Ward identity and the diffusion pole in a disordered inversion layer

Charge conservation ties the density vertex Λ₀ and the current vertex Λ of a disordered conductor to its averaged Green's functions. In the retarded-advanced sector this relation makes Λ₀ diverge at small frequency and wave vector. This page derives three results for a two-dimensional electron layer with short-range scatterers:

(A) ωΛ₀ − q·Λ = [Ḡ_R⁻¹(k₊, E+ħω) − Ḡ_A⁻¹(k₋, E)]/ħ, with k± = k ± q/2
(B) Λ₀(q=0, ω) = 1 + i/(ωτ)
(C) Λ₀(q, ω) = (i/τ)/(ω + iDq²), with D = v_F²τ/2, for ωτ ≪ 1 and ql ≪ 1

Here τ is the scattering time, v_F the Fermi speed and l = v_Fτ the mean free path.

1. Premises and conventions

Hamiltonian. The electrons do not interact and occupy one parabolic subband, H = p²/2m + u(r). There are g equal species, labelled by spin and valley, and u does not mix them. Green's functions below refer to one species.

Disorder. The potential u is static and Gaussian with zero mean and ⟨u(r)u(r′)⟩ = γδ(r−r′). Angle brackets denote the disorder average, and a bar marks an averaged Green's function.

Diagrams. Result (A) follows before any diagrams are selected. From section 4 on, diagrams with crossing disorder lines are dropped.

Energy window. The density of states per species is ν = m/(2πħ²). With ħ/τ, ħω ≪ E_F and q ≪ k_F, energy integrals are extended to −∞ at constant ν, and the speed is set to v_F.

Signs. Perturbations vary as exp(iq·r − iωt), where ω carries an infinitesimal positive imaginary part. The Green's functions are G^R(E) = (E − H + i0)⁻¹ and G^A(E) = (E − H − i0)⁻¹. The density operator at wave vector q is ρ = exp(iq·r).

2. Where the retarded-advanced sector comes from

Add the potential V₀ exp(iq·r − iωt). To first order the contour-ordered function changes by the product G V G. Write E₊ = E + ħω. The Langreth rule for the lesser component of a product gives

δG^< = V₀ [G^R(E₊) ρ G^<(E) + G^<(E₊) ρ G^A(E)].   (1)

The unperturbed layer is in equilibrium, so G^<(E) = f(E)[G^A(E) − G^R(E)], with f the Fermi function. Inserting this and collecting terms gives

δG^< = V₀ { [f(E) − f(E₊)] G^R(E₊)ρG^A(E) − f(E) G^R(E₊)ρG^R(E) + f(E₊) G^A(E₊)ρG^A(E) }.   (2)

The first term is the retarded-advanced (RA) sector. Its weight f(E) − f(E₊) selects energies near the Fermi level at low temperature. The other two terms are the RR and AA sectors.

3. The Ward identity

Let z₁ = E + ħω + i0 and z₂ = E − i0. The infinitesimals are absorbed in ω, so z₁ − z₂ = ħω. Write G₁ = (z₁ − H)⁻¹ = G^R(E₊) and G₂ = (z₂ − H)⁻¹ = G^A(E).

Step 1: the commutator. The potential u(r) commutes with ρ. For the kinetic term use pρ = ρ(p + ħq):

[H, ρ] = ρ[(p + ħq)² − p²]/2m = ρ(2ħq·p + ħ²q²)/2m.

Define the current operator j = ½(vρ + ρv), with v = p/m. Moving ρ to the left in the same way gives j = ρ(2p + ħq)/2m. Therefore

[H, ρ] = ħq·j.   (3)

This is the continuity equation in operator form.

Step 2: the resolvents. From (3),

(z₁ − H)ρ − ρ(z₂ − H) = ħωρ − ħq·j.

Multiply by G₁ on the left and by G₂ on the right:

G₁(ħωρ − ħq·j)G₂ = ρG₂ − G₁ρ.   (4)

Equation (4) holds for each realisation of u.

Step 3: the average. The disorder is statistically homogeneous, so Ḡ₁ and Ḡ₂ are diagonal in k. Define the vertices by

⟨G₁ρG₂⟩ = Ḡ₁Λ₀Ḡ₂ and ⟨G₁jG₂⟩ = Ḡ₁ΛḠ₂,

where Λ₀ and Λ also denote the matrix elements between k₊ and k₋. Average (4), multiply by Ḡ₁⁻¹ on the left and by Ḡ₂⁻¹ on the right, and take the matrix element between k₊ and k₋:

ħωΛ₀ − ħq·Λ = Ḡ₁⁻¹(k₊) − Ḡ₂⁻¹(k₋).   (5)

This is result (A).

Check without disorder: Λ₀ = 1 and Λ = ħk/m. The left side of (5) is ħω − ħ²k·q/m. The right side is ħω minus the difference of kinetic energies at k₊ and k₋, which is also ħ²k·q/m.

4. The self-energy and the limit q = 0

Without crossing lines, the self-energy for Gaussian point disorder is

Σ(z) = γ ∫ d²k/(2π)² Ḡ(k, z).   (6)

It does not depend on k. Measure the kinetic energy from E and call it ξ. Try Σ^R = −iħ/2τ. With symmetric limits on ξ the real part of the integral vanishes for E₊ as well as for E, because a finite shift of ξ has no effect once the limits go to infinity. A constant real part would be absorbed in the zero of energy. The imaginary part is

γν ∫ dξ Im[1/(−ξ + iħ/2τ)] = −πγν.

The trial form is therefore self-consistent if

γ = ħ/(2πντ).   (7)

The advanced self-energy is the complex conjugate, +iħ/2τ. The inverse functions are

Ḡ_R⁻¹(k, E₊) = ħω − ξ + iħ/2τ and Ḡ_A⁻¹(k, E) = −ξ − iħ/2τ.

Now set q = 0 at fixed ω ≠ 0. The current term in (5) drops out, because ρ becomes the identity and commutes with H. The kinetic energies cancel and the two self-energies add:

ħωΛ₀ = ħω + iħ/τ, hence Λ₀(0, ω) = 1 + i/(ωτ).   (8)

This is result (B). In the RR sector the same argument has Ḡ_R⁻¹(k, E) in the last place. The self-energies then cancel and Λ₀ = 1. The divergence at small ω comes from the opposite signs of the two self-energies in the RA sector.

5. The ladder at finite q

The vertex that matches (6) is a sum of ladder diagrams: each rung is one disorder line joining the retarded and the advanced branch. A rung contributes γ, whatever momentum it transfers, so Λ₀ does not depend on k:

Λ₀ = 1 + ζΛ₀, with ζ = γ ∫ d²k/(2π)² Ḡ_R(k₊, E₊) Ḡ_A(k₋, E).   (9)

The solution is Λ₀ = 1/(1 − ζ).

Step 1: the energy integral. For a parabolic band the kinetic energies at k± are those at k, shifted by ±½δ with δ = ħv_Fq cosθ, plus a common term ħ²q²/8m. A shift of ξ removes the common term. Here θ is the angle between k and q. The integral is

J = ∫ dξ 1/[(ħω − ξ − ½δ + iħ/2τ)(−ξ + ½δ − iħ/2τ)].

The first factor has its pole at ξ = a = ħω − ½δ + iħ/2τ, in the upper half-plane. The second has its pole at ξ = b = ½δ − iħ/2τ, in the lower half-plane. Closing the contour in the upper half-plane gives

J = 2πi/(a − b) = 2πi/(ħω − δ + iħ/τ) = (2πτ/ħ)/(1 − iωτ + iql cosθ).   (10)

In the RR sector both poles lie in the upper half-plane. Closing the contour in the lower half-plane then gives zero, so the ladder leaves Λ₀ = 1 there. The AA sector follows by reflection.

Step 2: the angular average. By (7), the prefactor γν·2πτ/ħ equals 1. With s = 1 − iωτ and x = ql,

ζ = ∫₀^{2π} (dθ/2π) 1/(s + ix cosθ).   (11)

For x > 0 put Z = exp(iθ). The average becomes a contour integral around the unit circle:

ζ = (1/2π) ∮ dZ (−2i)/[ix(Z − Z₊)(Z − Z₋)], with Z± = (−s ± √(s² + x²))/(ix).

The product Z₊Z₋ is 1. For real ω the denominator s + ix cosθ has real part 1, so no root lies on the unit circle. As x → 0 the root Z₊ tends to 0, so by continuity it stays inside the circle and Z₋ stays outside. The residue at Z₊ gives

ζ = 1/√(s² + x²), and Λ₀ = 1/[1 − 1/√((1 − iωτ)² + q²l²)].   (12)

The square root is the branch with positive real part. At q = 0 this gives Λ₀ = (1 − iωτ)/(−iωτ) = 1 + i/(ωτ), in agreement with (8).

6. The diffusive limit

Expand the integrand of (11) in x:

1/(s + ix cosθ) = 1/s − ix cosθ/s² − x²cos²θ/s³ + …

The average of cosθ is 0 and that of cos²θ is 1/2. Keep terms of first order in ωτ and in x²:

ζ ≈ 1 + iωτ − ½q²l².   (13)

With D = v_F²τ/2 the last term is Dq²τ. Hence 1 − ζ ≈ τ(Dq² − iω), and

Λ₀ = 1/[τ(Dq² − iω)] = (i/τ)/(ω + iDq²).   (14)

This is result (C). In d dimensions with an isotropic Fermi surface, the squares of the d direction cosines have equal averages and sum to 1. The average of cos²θ is then 1/d, and the same expansion gives D = v_F²τ/d.

7. The current vertex and the conservation check

The ladder must satisfy the Ward identity at finite q too. Let Λ_L be the component of Λ along q. Its bare value is v_F cosθ, and the rungs add a term C that does not depend on angle:

Λ_L = v_F cosθ + C, with C = v_F⟨cosθ/(s + ix cosθ)⟩_θ + ζC.   (15)

Here ⟨…⟩_θ is the angular average. From s/(s + ix cosθ) + ix cosθ/(s + ix cosθ) = 1 it follows that

⟨cosθ/(s + ix cosθ)⟩_θ = (1 − sζ)/(ix).

Hence C = v_F(1 − sζ)/[ix(1 − ζ)]. Using x = qv_Fτ and is = i + ωτ,

ωΛ₀ − qC = [ωτ + i(1 − sζ)]/[τ(1 − ζ)] = (ωτ + i)(1 − ζ)/[τ(1 − ζ)] = ω + i/τ.   (16)

Subtracting qv_F cosθ from both sides reproduces (5) for every angle. The self-energy (6) and the ladder (9) therefore conserve charge together.

For small ωτ and x, the expansion in section 6 gives ⟨cosθ/(s + ix cosθ)⟩_θ ≈ −ix/2. Therefore

C ≈ −½i v_F ql Λ₀ = −iDqΛ₀.   (17)

This is Fick's law for the vertices: −iDq is the Fourier form of −D∇. Inserting it in (16) gives (ω + iDq²)Λ₀ = ω + i/τ. Dropping ω against i/τ recovers (14). The diffusion pole is thus the continuity equation combined with Fick's law.

8. What the pole means for the density

The density is n(r) = (g/2πi)∫dE ⟨r|G^<(E)|r⟩, since G^A − G^R = 2πiδ(E − H). The RA part of its response per unit V₀ follows from (2). In the flat window Λ₀ does not depend on E, and ∫dE[f(E) − f(E₊)] = ħω. By (9), the momentum integral of Ḡ_RΛ₀Ḡ_A is ζΛ₀/γ = (Λ₀ − 1)/γ. Therefore

χ_RA = (għω/2πi)(Λ₀ − 1)/γ = −igνωτ(Λ₀ − 1) ≈ gν ω/(ω + iDq²).   (18)

The last form uses (14) and |Λ₀| ≫ 1. For q ≠ 0 the response has a pole at ω = −iDq². In the time domain,

∫ (dω/2π) exp(−iωt) (i/τ)/(ω + iDq²) = (1/τ) exp(−Dq²t) for t > 0,   (19)

where the contour is closed in the lower half-plane. The pole gives the density response a component that relaxes in the time t_D = 1/(Dq²).

9. Illustration: a model silicon inversion layer

Take a model inversion layer at zero temperature with these assumed parameters: effective mass 0.2 times the free-electron mass, g = 4 species, sheet density 4 × 10¹² cm⁻² and scattering time τ = 2 × 10⁻¹³ s. The results belong to this model.

Filling circular Fermi surfaces gives n = gk_F²/(4π), so k_F = √(4πn/g). Then v_F = ħk_F/m, l = v_Fτ and D = v_F²τ/2:

k_F = 0.354 nm⁻¹
v_F = 2.05 × 10⁵ m/s
E_F = 23.9 meV
l = 41.0 nm
D = 42.1 cm²/s

Impose a density modulation of period 2000 nm, driven at angular frequency ω = 3 × 10¹⁰ s⁻¹. The wave vector is q = 2π divided by the period. The parameters assumed small in the derivation are

ħ/(E_Fτ) = 0.137
ħω/E_F = 8.25 × 10⁻⁴
q/k_F = 0.00886
ωτ = 0.00600
ql = 0.129

The diffusive form (14) gives |Λ₀| = 97.6, and the full ladder (12) gives |Λ₀| = 98.9. The two complex values differ by 1.6 percent of the diffusive one. At the same frequency and q = 0, the Ward identity (8) gives |Λ₀| = 167. The finite wave vector lowers the vertex because the term Dq² adds to −iω in the denominator.

The density vertex levels off at its q = 0 value for small q and falls steeply once Dq² exceeds ω, and towards large q the diffusive form drops below the full ladder. The curves show |Λ₀| from (12) and (14) against q for the model layer, with ω = 3 × 10¹⁰ s⁻¹ and τ = 2 × 10⁻¹³ s held fixed.

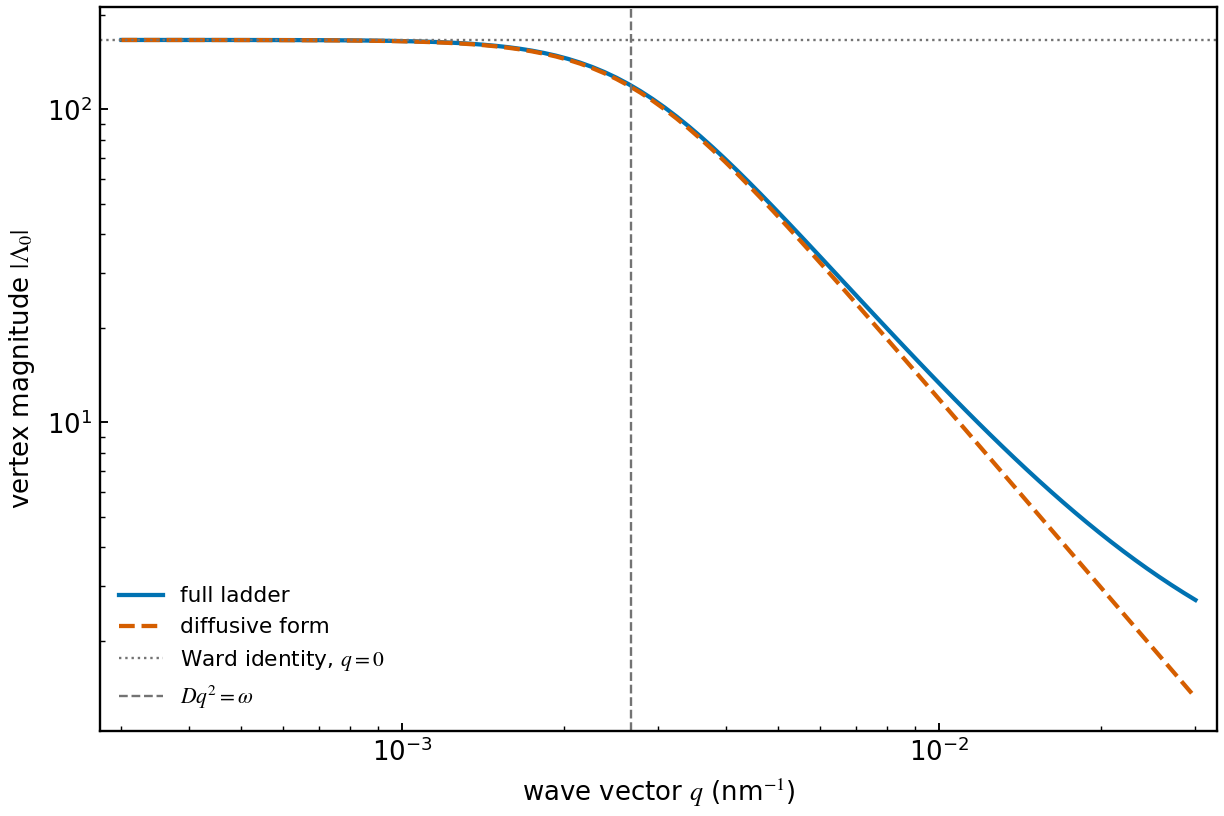

The pole lies at ω = −iDq², with Dq² = 4.16 × 10¹⁰ s⁻¹. The corresponding relaxation time is t_D = 2.41 × 10⁻¹¹ s, which is 120 scattering times.